\section*{Hydrogen suppression of indium incorporation: limits and scaling}

\textbf{Problem.} In$_x$Ga$_{1-x}$N grows from a gas containing indium, gallium, ammonia, hydrogen and nitrogen. Find the equilibrium composition, its limiting forms and its crossovers, and evaluate them for low-pressure growth with high ammonia flow.

\subsection*{1. Premises and indium balance}

\begin{enumerate}
\item The gas is ideal, and the precursors deliver free metal atoms at input pressures $P_{\mathrm{In}}$ and $P_{\mathrm{Ga}}$.
\item The metals are traces, so deposition leaves the amount of gas and the pressures $p_{\mathrm{H_2}}$ and $p_{\mathrm{NH_3}}$ unchanged.
\item All gallium enters the solid.
\item The sole condensed phase is a homogeneous regular solution with an assumed interaction energy $\Omega>0$, in equilibrium with the remaining indium vapour of pressure $p_{\mathrm{In}}$.
\end{enumerate}

For $\mathrm{In(g)}+\mathrm{NH_3}=\mathrm{InN(s)}+\frac32\mathrm{H_2}$ the law of mass action reads
\begin{equation}
K=\frac{\gamma x\,p_{\mathrm{H_2}}^{3/2}}{p_{\mathrm{In}}\,p_{\mathrm{NH_3}}},\qquad
\gamma=e^{w(1-x)^2}=G\,e^{-wx(2-x)},
\label{eq:K}
\end{equation}
where $K$ is an assumed constant at fixed temperature, $w=\Omega/RT$, and $G=e^{w}$ is the activity coefficient of InN at infinite dilution, referred to pure InN. The metals enter the solid in the ratio in which they leave the gas:
\begin{equation}
\frac{x}{1-x}=\frac{P_{\mathrm{In}}-p_{\mathrm{In}}}{P_{\mathrm{Ga}}}.
\end{equation}
Eliminating $p_{\mathrm{In}}$ with \eqref{eq:K} gives
\begin{equation}
\frac{x}{1-x}+S\,x\,e^{-wx(2-x)}=r,\qquad
r=\frac{P_{\mathrm{In}}}{P_{\mathrm{Ga}}},\qquad
S=\frac{G\,p_{\mathrm{H_2}}^{3/2}}{K\,p_{\mathrm{NH_3}}P_{\mathrm{Ga}}}.
\label{eq:full}
\end{equation}
Every root obeys $x\le r/(1+r)$. The left side increases wherever $2wx(1-x)<1$, so the root is unique if $2wr<1$.

\subsection*{2. Dimensional analysis and the dilute law}

By \eqref{eq:K}, $K$ has the dimension of pressure to the power $-1/2$. Four pressures and $K$ therefore form four independent dimensionless groups, of which \eqref{eq:full} contains two, $r$ and $S$, besides $w$. For $x\ll1$ and $wx\ll1$ the balance becomes $(1+S)x=r$, with the solution
\begin{equation}
x_d=\frac{P_{\mathrm{In}}/P_{\mathrm{Ga}}}{1+G\,p_{\mathrm{H_2}}^{3/2}/(K\,p_{\mathrm{NH_3}}P_{\mathrm{Ga}})}
=\frac{r}{1+(p_{\mathrm{H_2}}/p_*)^{3/2}},
\label{eq:dilute}
\end{equation}
\begin{equation}
p_*=\left(\frac{K\,p_{\mathrm{NH_3}}P_{\mathrm{Ga}}}{G}\right)^{2/3}.
\label{eq:pstar}
\end{equation}
In this limit $S$ is the ratio of indium left in the gas to indium deposited. The crossover is $S=1$: at $p_{\mathrm{H_2}}=p_*$ the indium fraction is half its hydrogen-free value $r$.

\subsection*{3. Little and much hydrogen}

Two identities give the limiting forms together with their remainders:
\begin{equation}
\frac{x_d}{r}=1-S+\frac{S^2}{1+S}
=\frac1S-\frac1{S^2}+\frac1{S^2(1+S)}.
\label{eq:limits}
\end{equation}
For $p_{\mathrm{H_2}}\ll p_*$ the supply ratio sets the composition, and the leading relative loss is $(p_{\mathrm{H_2}}/p_*)^{3/2}$. Since deposition itself releases hydrogen, premise 2 confines this regime to $P_{\mathrm{Ga}}\ll p_{\mathrm{H_2}}\ll p_*$. For $p_{\mathrm{H_2}}\gg p_*$,
\begin{equation}
x_d=\frac{K\,p_{\mathrm{NH_3}}P_{\mathrm{In}}}{G\,p_{\mathrm{H_2}}^{3/2}}
\left[1-\frac1S+O(S^{-2})\right].
\end{equation}
The leading term is independent of the gallium supply: it is the mass-action law with $p_{\mathrm{In}}=P_{\mathrm{In}}$. The local exponent
\begin{equation}
\frac{\partial\ln x_d}{\partial\ln p_{\mathrm{H_2}}}=-\frac32\,\frac{S}{1+S}
\end{equation}
runs from $0$ through $-3/4$ at $p_*$ to $-3/2$. The fall of $x_d/r$ from $9/10$ to $1/10$ takes $S$ from $1/9$ to $9$, a factor $9^{4/3}=$ 18.7 in hydrogen pressure.

\subsection*{4. Small and large indium supply}

To second order in $x$, \eqref{eq:full} is $r=(1+S)x+(1-2wS)x^2$. Inversion gives
\begin{equation}
x=x_d\left[1-\frac{1-2wS}{1+S}\,x_d+O(x_d^2)\right].
\end{equation}
The relative correction is $-x_d$ for $S\to0$, where it comes from the factor $1/(1-x)$, and $+2wx_d$ for $S\to\infty$, where it comes from the decrease of $\gamma$ with $x$. It changes sign at $S=1/(2w)$. The dilute regime thus requires $r\ll1+S$ and $wr\ll1+S$. In the opposite limit, $r\to\infty$ at fixed $S$, expansion about $x=1$ gives
\begin{equation}
\frac1{1-x}=r+1-\frac SG+O(r^{-1}).
\end{equation}

At finite $r$ the hydrogen-free composition is $r/(1+r)$. Inserting half of it, $x_h=r/[2(1+r)]$, into \eqref{eq:full} and solving for $S$ gives the halving pressure
\begin{equation}
\frac{p_{1/2}}{p_*}=\left[\frac{2(1+r)^2}{2+r}\,e^{wx_h(2-x_h)}\right]^{2/3}
=1+\left(1+\frac{2w}{3}\right)r+O(r^2).
\label{eq:half}
\end{equation}
Hence \eqref{eq:pstar} is the halving pressure for $r\ll1$ and $wr\ll1$.

\subsection*{5. Total pressure, gallium and ammonia}

Let the feed have mole fractions $y$ of ammonia, $h$ of hydrogen and $g$ of gallium, with inert nitrogen as the balance. An assumed fixed fraction $\alpha$ of the ammonia cracks into $\frac12\mathrm{N_2}+\frac32\mathrm{H_2}$ before deposition. With $u=\alpha y$, one mole of feed becomes $1+u$ moles, so at total pressure $P$
\begin{equation}
p_{\mathrm{H_2}}=P\,\frac{h+3u/2}{1+u},\qquad
p_{\mathrm{NH_3}}=P\,\frac{(1-\alpha)y}{1+u},\qquad
P_{\mathrm{Ga}}=\frac{Pg}{1+u},
\end{equation}
\begin{equation}
S=A\,\frac{(h+3u/2)^{3/2}(1+u)^{1/2}}{y},\qquad
A=\frac{G}{K\sqrt P\,g\,(1-\alpha)}.
\label{eq:feed}
\end{equation}

\emph{Pressure.} At fixed feed $S=(P_*/P)^{1/2}$, which defines the crossover $P_*=PS^2$. By \eqref{eq:limits}, $x_d/r\simeq1-(P_*/P)^{1/2}$ for $P\gg P_*$, and $x_d/r\simeq(P/P_*)^{1/2}[1-(P/P_*)^{1/2}]$ for $P\ll P_*$. Lowering the pressure reduces the indium fraction.

\emph{Gallium.} At fixed $r$, $S=g_*/g$ with $g_*=gS$. Then $x_d/r\simeq1-g_*/g$ for $g\gg g_*$, and $x_d/r\simeq(g/g_*)(1-g/g_*)$ for $g\ll g_*$.

\emph{Ammonia.} Cracking supplies as much hydrogen as the feed at $u=2h/3$. Expanding \eqref{eq:feed} on either side gives
\begin{equation}
S\simeq\frac{Ah^{3/2}}{y}\left[1+\left(\frac{9}{4h}+\frac12\right)u\right],\qquad u\ll h,
\end{equation}
\begin{equation}
S\simeq A\left(\frac{3\alpha}{2}\right)^{3/2}y^{1/2}\left[1+\frac hu+\frac u2\right],\qquad h\ll u\ll1.
\end{equation}
More ammonia raises $x_d$ in the first regime and lowers it in the second. The turning point follows from
\begin{equation}
\frac{\partial\ln S}{\partial\ln y}=\frac{6u^2+(3-2h)u-4h}{2(1+u)(2h+3u)}.
\end{equation}
For $h>0$ the numerator changes sign once at positive $u$, from negative to positive. Thus $x_d$ is greatest at
\begin{equation}
y_m=\frac{\sqrt{(3-2h)^2+96h}-(3-2h)}{12\alpha}
=\frac{4h}{3\alpha}\left[1-2h+O(h^2)\right],
\end{equation}
provided that $y_m+h<1$.

\subsection*{6. Temperature}

Let the reaction release an assumed constant heat $Q>\Omega$ per mole, and hold $\alpha$ fixed. The van 't Hoff equation gives $K\propto e^{Q/RT}$, so $S\propto e^{-E/RT}$ with $E=Q-\Omega$. From a reference temperature $T_0$,
\begin{equation}
S(T)=\exp\left[\frac ER\left(\frac1{T_*}-\frac1T\right)\right],\qquad
\frac1{T_*}=\frac1{T_0}+\frac RE\ln S(T_0),
\end{equation}
and a crossover $T_*$ exists if the last expression is positive. By \eqref{eq:limits}, the relative loss on the cold side varies as $e^{-E/RT}$, while on the hot side $x_d\propto e^{E/RT}(1-1/S+\dots)$. The tangent to $x_d/r$ at $T_*$ falls from $1$ to $0$ over $\Delta T=4RT_*^2/E$.

\subsection*{7. Numbers}

The given conditions are $P=$ 100 mbar, $T_0=$ 1000 K, $y=$ 0.5, $h=$ 0.01, $g=$ 2.0 × 10⁻⁵ and $r=$ 0.05. The assumed parameters are $K\sqrt{p^\circ}=$ 1.0 × 10⁵ with $p^\circ=$ 1 bar, $\Omega=$ 25 kJ/mol, $Q=$ 200 kJ/mol and $\alpha=$ 0.05. All results below belong to this model.

Here $G=$ 20.2, and $2wr=$ 0.301 is below $1$, so the root is unique. The pressures are $p_{\mathrm{NH_3}}=$ 46.3 mbar and $P_{\mathrm{Ga}}=$ 0.195 Pa, which give
\begin{center}
$p_*=$ 5.85 mbar, reached at $h=$ 0.0224.
\end{center}
At the given $r$, \eqref{eq:half} yields $p_{1/2}=$ 6.75 mbar, and its first-order form 6.73 mbar. Replacing nitrogen by hydrogen in the feed gives the following values, with $x_d$ from \eqref{eq:dilute} and $x$ from \eqref{eq:full}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$h$ & $p_{\mathrm{H_2}}$ (mbar) & $S$ & $x_d$ (\%) & $x$ (\%) \\
\hline
0 & 3.66 & 0.495 & 3.34 & 3.47 \\
0.01 & 4.63 & 0.706 & 2.93 & 3.09 \\
0.1 & 13.4 & 3.47 & 1.12 & 1.18 \\
0.4 & 42.7 & 19.7 & 0.241 & 0.245 \\
\hline
\end{tabular}
\end{center}

With no hydrogen in the feed, cracking alone reduces $x_d/r$ to 0.669.

At the given conditions, the second row, deposition adds the fraction $3g/[2(1-x)(h+3u/2)]=$ 6.5 × 10⁻⁴ to the hydrogen and removes the fraction $g/[(1-x)(1-\alpha)y]=$ 4.3 × 10⁻⁵ of the ammonia. Both are small, as premise 2 requires.

The indium fraction bends from a plateau set by the supply ratio to a fall as $p_{\mathrm{H_2}}^{-3/2}$, and the two limits of the dilute law, $r$ and $r/S$, meet at $p_*=$ 5.85 mbar. The curves show $x$ and $x_d$ against the hydrogen pressure at fixed $r=$ 0.05, $T_0=$ 1000 K, $p_{\mathrm{NH_3}}=$ 46.3 mbar and $P_{\mathrm{Ga}}=$ 0.195 Pa, and they stay close together throughout. The points are the four tabulated feeds; even the one without hydrogen lies well below the plateau, because cracking alone supplies 3.66 mbar.

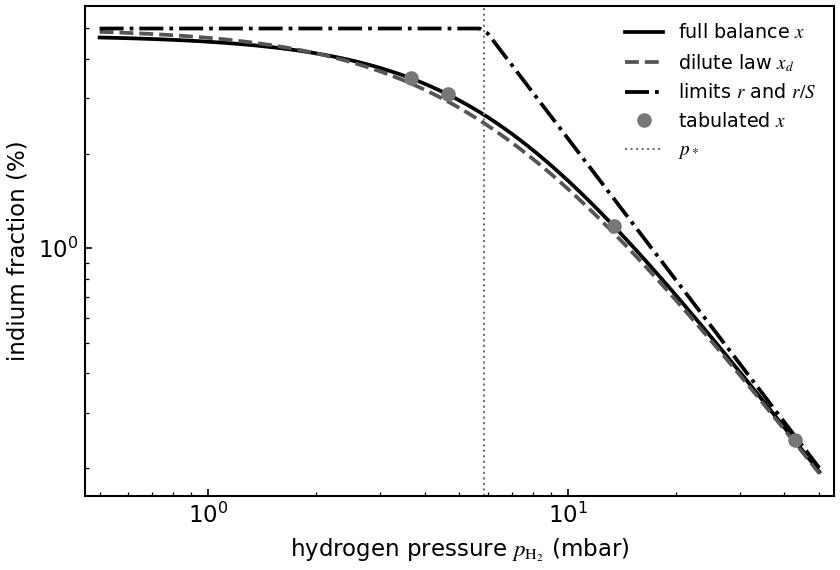

Varying one parameter at a time, the crossovers lie at $P_*=$ 49.8 mbar, $g_*=$ 1.41 × 10⁻⁵ and $T_*=$ 1017 K, with $\Delta T=$ 197 K. Raising the pressure to 1000 mbar lifts $x_d/r$ from 0.586 to 0.818. The ammonia fraction exceeds $y_m=$ 0.262, so a further increase lowers the indium fraction, while a reduction to $y_m$ raises $x_d/r$ to 0.602.